# Barrier error from the wrong temperature exponent

## 1. Premises and conventions

- A metal line contact injects electrons into a two-dimensional semiconductor. The current $I$ is counted positive for electron flow from metal to semiconductor.
- $\Phi>0$ is the barrier top minus the Fermi level of the metal. At the fixed bias considered, $\Phi$ does not depend on temperature.
- One parabolic, isotropic subband carries the current. Its effective mass $m$ and total degeneracy $g$ (spin times valley) are constants.
- Every electron that moves forward above the barrier top is transmitted. Tunnelling below the top, the return current from the semiconductor and series resistance are set to zero.
- $k_B$ is Boltzmann's constant, $x=1/T$, and $q$ is the elementary charge. Inside logarithms, $I$ and $T$ are understood as divided by fixed reference units. This adds constants to the logarithms and leaves their slopes unchanged.

The **local apparent barrier** for an assumed exponent $a$ is defined by the slope of the Arrhenius plot:

$$\Phi_a(T)\equiv -k_B\,\frac{d}{dx}\ln\frac{I}{T^a}. \tag{1}$$

The task is to find $\Phi_a$ when the true exponent is $b\neq a$.

## 2. Why a two-dimensional contact has $b=3/2$

Let $\mathbf k=(k_x,k_y)$, with $x$ as a subscript denoting the direction of injection. At the barrier top, measured from the metal Fermi level, the energy is

$$E=\Phi+\varepsilon,\qquad \varepsilon=\frac{\hbar^2(k_x^2+k_y^2)}{2m}.$$

The forward-moving states are filled from the metal with the Fermi–Dirac occupation $f=1/(1+e^{E/k_BT})$. For contact width $W$, summing charge times forward velocity over these states gives

$$I=\frac{qgW}{(2\pi)^2}\int_{k_x>0}d^2k\;\frac{\hbar k_x}{m}\,f(E).$$

**Angle.** Put $k_x=k\cos\theta$ and $d^2k=k\,dk\,d\theta$. Since $f$ depends on $k$ alone, the angular factor is

$$\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta=2.$$

**Energy.** From $\varepsilon=\hbar^2k^2/2m$ follow $k\,dk=m\,d\varepsilon/\hbar^2$ and $\hbar k/m=\sqrt{2\varepsilon/m}$. Hence

$$I=\frac{qgW\sqrt{2m}}{2\pi^2\hbar^2}\int_0^\infty\frac{\sqrt{\varepsilon}\,d\varepsilon}{1+e^{(\varepsilon+\Phi)/k_BT}}.$$

**Scaling.** With $y=\varepsilon/k_BT$ and $u=\Phi/k_BT$,

$$I=\frac{qgW\sqrt{2m}}{2\pi^2\hbar^2}\,(k_BT)^{3/2}\,G(u),\qquad G(u)=\int_0^\infty\frac{\sqrt y\,dy}{1+e^{y+u}}. \tag{2}$$

**Boltzmann occupation.** Replace $1/(1+e^{y+u})$ by $e^{-(y+u)}$. Because $\int_0^\infty\sqrt y\,e^{-y}dy=\sqrt\pi/2$,

$$G(u)\to\frac{\sqrt\pi}{2}\,e^{-u}.$$

The current then takes the form

$$I=C\,T^{b}e^{-\Phi/k_BT},\qquad b=\frac32,\qquad C=\frac{qgW\sqrt{2\pi m}\,k_B^{3/2}}{4\pi^2\hbar^2}. \tag{3}$$

The ratio of the Fermi–Dirac to the Boltzmann occupation is $1/(1+e^{-(y+u)})$. For $y\ge0$ it lies between $1/(1+e^{-u})$ and 1, so the two currents agree in the limit $u\to\infty$. Section 5 treats finite $u$.

## 3. The apparent barrier

Take the power law $I=C\,T^b e^{-\Phi/k_BT}$ with constant $C$, $b$ and $\Phi$. Divide by $T^a$ and take the logarithm:

$$\ln\frac{I}{T^a}=\ln C+(b-a)\ln T-\frac{\Phi}{k_B}x.$$

Since $\ln T=-\ln x$, we have

$$\frac{d\ln T}{dx}=-\frac1x=-T.$$

The slope is therefore

$$\frac{d}{dx}\ln\frac{I}{T^a}=-(b-a)T-\frac{\Phi}{k_B}.$$

Multiplication by $-k_B$ gives the result:

$$\boxed{\Phi_a(T)=\Phi+(b-a)\,k_BT} \tag{4}$$

For $a=2$ and $b=3/2$,

$$\Phi_2(T)=\Phi-\tfrac12k_BT. \tag{5}$$

The relative error is $-k_BT/(2\Phi)$. At fixed temperature its magnitude grows as the barrier falls.

**Curvature.** A second derivative gives

$$\frac{d^2}{dx^2}\ln\frac{I}{T^a}=\frac{b-a}{x^2}=(b-a)T^2.$$

Under the power law the plot is straight if and only if $a=b$. For $a=2$, $b=3/2$ it is concave.

**Prefactor.** The tangent at temperature $T$, extended to $x=0$, has the intercept

$$\ln\frac{I}{T^a}-x\frac{d}{dx}\ln\frac{I}{T^a}=\ln C+(b-a)(\ln T+1).$$

The apparent prefactor is thus $C_a=C\,(eT)^{b-a}$, where $e$ is the base of natural logarithms. For $a=2$, $b=3/2$ it is $C/\sqrt{eT}$. The wrong exponent changes the extracted prefactor together with the barrier.

## 4. Two temperatures instead of a tangent

Let the slope be taken between $T_1<T_2$. The finite-difference barrier is

$$\Phi_a^{(12)}=-k_B\,\frac{\ln(I_2/T_2^a)-\ln(I_1/T_1^a)}{1/T_2-1/T_1}.$$

Insert the power law. The $\Phi$ terms return $\Phi$, and the logarithms leave

$$\Phi_a^{(12)}=\Phi+(b-a)k_BT_*,\qquad T_*=\frac{T_1T_2}{T_2-T_1}\ln\frac{T_2}{T_1}. \tag{6}$$

Here $T_*$ is the mean of $T=1/x$ over the interval in $x$:

$$T_*=\frac{1}{1/T_1-1/T_2}\int_{1/T_2}^{1/T_1}\frac{dx}{x}.$$

It therefore lies between $T_1$ and $T_2$. Equation (4) holds for the pair of points with $T$ replaced by $T_*$.

## 5. A low barrier: Fermi–Dirac occupation

The shift between two choices of exponent needs no power law. For any positive, differentiable $I(T)$,

$$\ln\frac{I}{T^a}=\ln\frac{I}{T^b}+(b-a)\ln T.$$

Applying $-k_B\,d/dx$ gives

$$\Phi_a(T)-\Phi_b(T)=(b-a)k_BT. \tag{7}$$

What depends on the occupation is $\Phi_b$ itself. To find it for $b=3/2$, use (2). Division by $T^{3/2}$ leaves a constant times $G(u)$, with $u=\Phi x/k_B$. The chain rule gives

$$\Phi_{3/2}=-k_B\frac{du}{dx}\frac{G'(u)}{G(u)}=\Phi\,R(u),\qquad R(u)=-\frac{G'(u)}{G(u)}. \tag{8}$$

Write $f_y=1/(1+e^{y+u})$. Then $\partial f_y/\partial u=-f_y(1-f_y)$, so

$$R(u)=\frac{\int_0^\infty\sqrt y\,f_y(1-f_y)\,dy}{\int_0^\infty\sqrt y\,f_y\,dy}=1-\langle f_y\rangle,$$

where the average has the positive weight $\sqrt y\,f_y$. Since $f_y$ decreases with $y$ from its value at $y=0$,

$$0<\langle f_y\rangle<\frac{1}{1+e^u},\qquad 0<\Phi-\Phi_{3/2}<\frac{\Phi}{1+e^u}. \tag{9}$$

Even the correct exponent thus gives a slope below $\Phi$ when the states at the barrier top are partly filled. Combining (7) and (8) for $a=2$,

$$\Phi_2=\Phi R(u)-\tfrac12k_BT. \tag{10}$$

The exponent error $-k_BT/2$ is the same as in (5). The occupation error $-\Phi(1-R)$ is separate and adds to it. In the limit $u\to\infty$, (9) gives $R\to1$ and $\Phi(1-R)\to0$ at fixed $\Phi$, so (10) approaches (5).

## 6. Numerical illustration: a model Bi/MoS$_2$ contact

Take a model Bi contact on MoS$_2$ that obeys the premises of Section 1, with an assumed barrier $\Phi=$ 20 meV. The temperature is 200 K. The mass, degeneracy and width enter the constant prefactor and drop out of the slope.

The thermal energy is $k_BT=$ 17.23 meV, so $u=$ 1.16. The exponent error is

$$\Phi_2-\Phi_{3/2}=-\tfrac12k_BT,$$

which equals -8.62 meV. Its magnitude is 43.1 percent of the assumed barrier.

For Fermi–Dirac occupation, numerical integration gives $R(u)=$ 0.910. Equations (4), (8) and (10) yield these local apparent barriers:

| Exponent used in the plot | Boltzmann occupation (meV) | Fermi–Dirac occupation (meV) |
|---|---:|---:|
| $a=3/2$ | 20.00 | 18.19 |
| $a=2$ | 11.38 | 9.57 |

Each column drops by the same $k_BT/2$ from the first row to the second. The difference between the columns is the occupation error, 1.81 meV in magnitude.

Temperature $T$ is varied in the plot of the local apparent barrier, with $\Phi=$ 20 meV held fixed, for both exponents and both occupations. For either occupation, the $a=2$ curve falls further below the $a=3/2$ curve as $T$ rises. Towards low temperature the Fermi–Dirac curves merge with the Boltzmann ones, while the gap due to the exponent closes only in proportion to $T$.

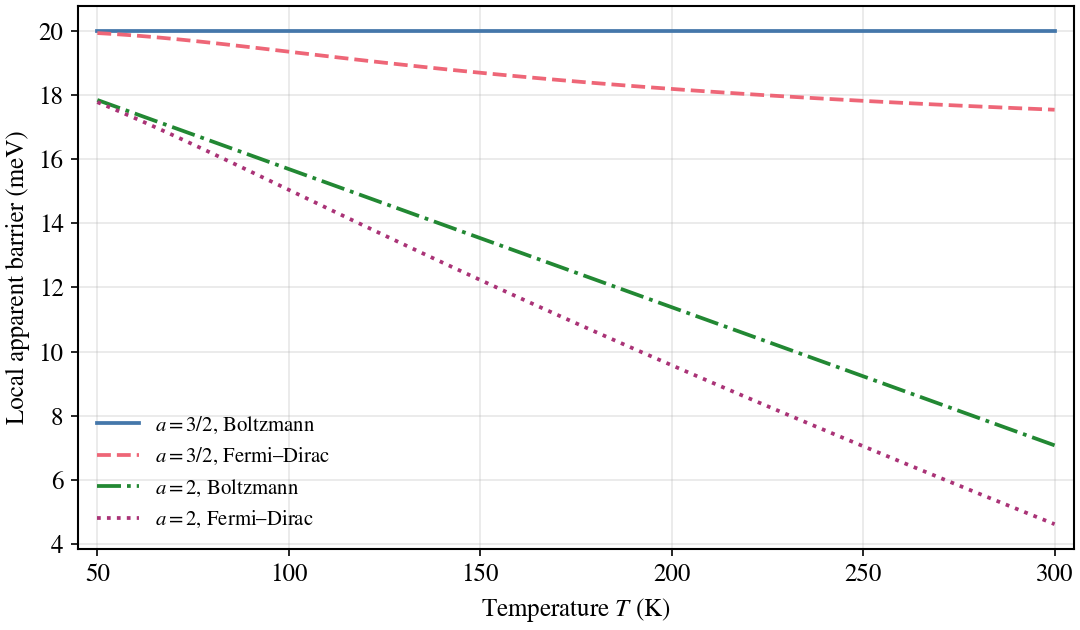

For a slope taken between 180 K and 220 K, (6) gives $T_*=$ 198.7 K. With Boltzmann occupation and $a=2$, the apparent barrier from the two points is 11.44 meV.

To correct the $a=2$ slope at 200 K, first add $k_BT/2$. With Boltzmann occupation this restores the assumed 20 meV. With Fermi–Dirac occupation it gives 18.19 meV, and division by $R(u)$ then restores $\Phi$. Since $u$ contains $\Phi$, an unknown barrier follows from solving

$$\Phi\,R\!\left(\frac{\Phi}{k_BT}\right)=\Phi_2+\tfrac12k_BT.$$

For the model contact, a numerical solution of this equation starting from the Fermi–Dirac value of $\Phi_2$ in the table returns $\Phi=$ 20.00 meV.